Polarisation leak in a stressed mask blank: predict, then calculate

The model

A calcium fluoride mask blank is modelled as a uniform, lossless linear retarder without surface reflections. A plane wave of vacuum wavelength λ and phase factor exp[i(kz − ωt)] enters at normal incidence, polarised along x. Axis 1 of the plate lies at angle a to x and has refractive index n₁; the perpendicular axis 2 has index n₂. For thickness h the retardance is the length R = (n₂ − n₁)h, so axis 1 is the fast axis when R > 0.

Assume that all birefringence comes from a uniform in-plane stress whose principal axes are axes 1 and 2, and that the stress-optic coefficient C is independent of their direction. Then

R = CSh,

where S = σ₁ − σ₂ is the principal stress difference.

The leak

A unit input field has components cos a and −sin a along axes 1 and 2. The second gains the extra phase δ = 2πR/λ.

Stop and predict: what emerges along y if δ = 0?

Nothing, because the y projections of the two components cancel. For general δ, dropping a common phase,

Ex = cos²a + exp(iδ) sin²a,
Ey = sin a cos a [1 − exp(iδ)].

The total intensity remains 1. Since |1 − exp(iδ)|² = 4 sin²(δ/2), the fraction leaking into the orthogonal polarisation is

L = |Ey|² = sin²(2a) sin²u, with u = πR/λ = πCSh/λ.

Taylor's theorem for cos 2u gives u² − u⁴/3 ≤ sin²u ≤ u². The quadratic estimate L ≈ u² sin²(2a) is therefore too high by at most the fraction u²/3 of itself. Use it for your predictions.

The starting point

Take R₀ = 5 nm, λ = 157 nm and a = 45°. Then u₀ = 0.1001 and L₀ = 0.998 %. With assumed values C = 2 nm/(mm·MPa) and h = 6 mm, the model plate carries S₀ = 0.417 MPa. Each change below starts from this state.

Change 1: double the stress

Stop and predict: does the leak double?

The leaked amplitude is nearly proportional to the phase lag, and intensity is its square. Expect almost four times the leak. The double-angle formula gives

L/L₀ = sin²(2u₀)/sin²u₀ = 4 cos²u₀ = 3.96,

so L = 3.95 %. Doubling the thickness at fixed stress does the same, since S and h enter as a product.

Change 2: lengthen the wavelength

Move to 193 nm, assuming that C, and hence R, stays the same.

Stop and predict: more leak or less?

The same path difference is a smaller part of a wave, so the leak falls. The quadratic estimate scales as 1/λ² and predicts the factor 0.6617. The full formula gives 0.6625, or L = 0.661 %.

Change 3: turn the plate

Reduce a to 30°.

Stop and predict: would turning equally far the other way have the opposite effect?

No. At the start the light is shared equally between the axes, and sin²(2a) is at its maximum, about which it is symmetric. Either turn lowers the leak by the factor 3/4, to 0.748 %. With either axis along x, a single component crosses the plate and the leak vanishes for every R.

Change 4: reverse the stress

Stop and predict: does exchanging tension and compression help?

It reverses S and R, exchanging the fast and slow axes. Because sin²u is even, the leak stays at 0.998 %.

Change 5: add a stress along x

Superpose a uniaxial stress of size S₀ along x.

Stop and predict: the retardance grows, but does the leak?

Stress tensors add component by component, and

σxx − σyy = S cos 2a, 2σxy = S sin 2a.

The added stress raises the first quantity from 0 to S₀ and leaves the second at S₀. Thus S = √2 S₀ and a = 22.5°. Now write

L = (u sin 2a)² (sin u/u)².

The first factor depends on the stress through σxy and is unchanged. The second decreases with u for 0 < u < π. Expect a slight fall. Expanding in u₀,

L/L₀ = sin²(√2 u₀)/(2 sin²u₀) ≈ 1 − u₀²/3.

The predicted relative decrease is 0.3337 %. The full formula gives 0.3334 %, although R has risen to 7.07 nm.

Change 6: go far beyond small phases

Keeping R = CSh, multiply the stress by 20, then by 30 instead.

Stop and predict: which leaks more?

The leak reaches 1 at R = λ/2 = 78.5 nm and returns to zero at R = λ. The new retardances, 100 nm and 150 nm, both lie on this falling branch, so the larger stress leaks less. The calculated leaks are 82.6 % and 1.95 %, respectively.

Work backwards

Require L ≤ Lmax = 0.1 % for every orientation, with |R| ≤ λ/2.

Stop and predict: by what factor must the starting stress fall?

The quadratic estimate suggests √(L₀/Lmax) = 3.159. Inverting the full formula at the worst orientation, sin²(2a) = 1, gives

|R| ≤ (λ/π) arcsin √Lmax = 1.58 nm.

The stress must fall by the factor 3.163, to 0.132 MPa in the model plate.

How far can the quadratic estimate be trusted? The plot shows it with the full leak against R on logarithmic axes, at λ = 157 nm and a = 45°: the two are indistinguishable at the limit Lmax, reached at 1.58 nm, and at the starting point R₀. They part at a few tens of nanometres, where the estimate keeps rising while the full leak bends over, reaches 1 at R = λ/2 and falls towards zero as R approaches λ.

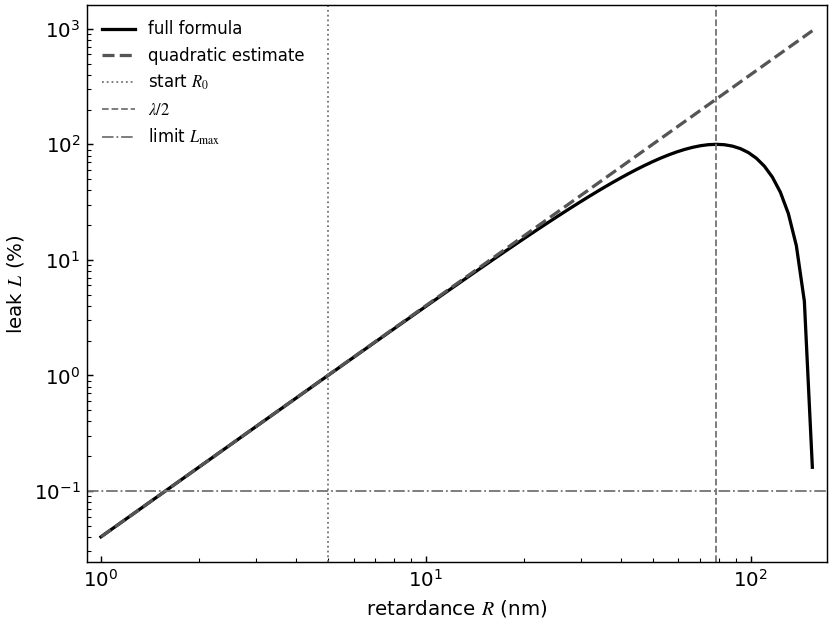

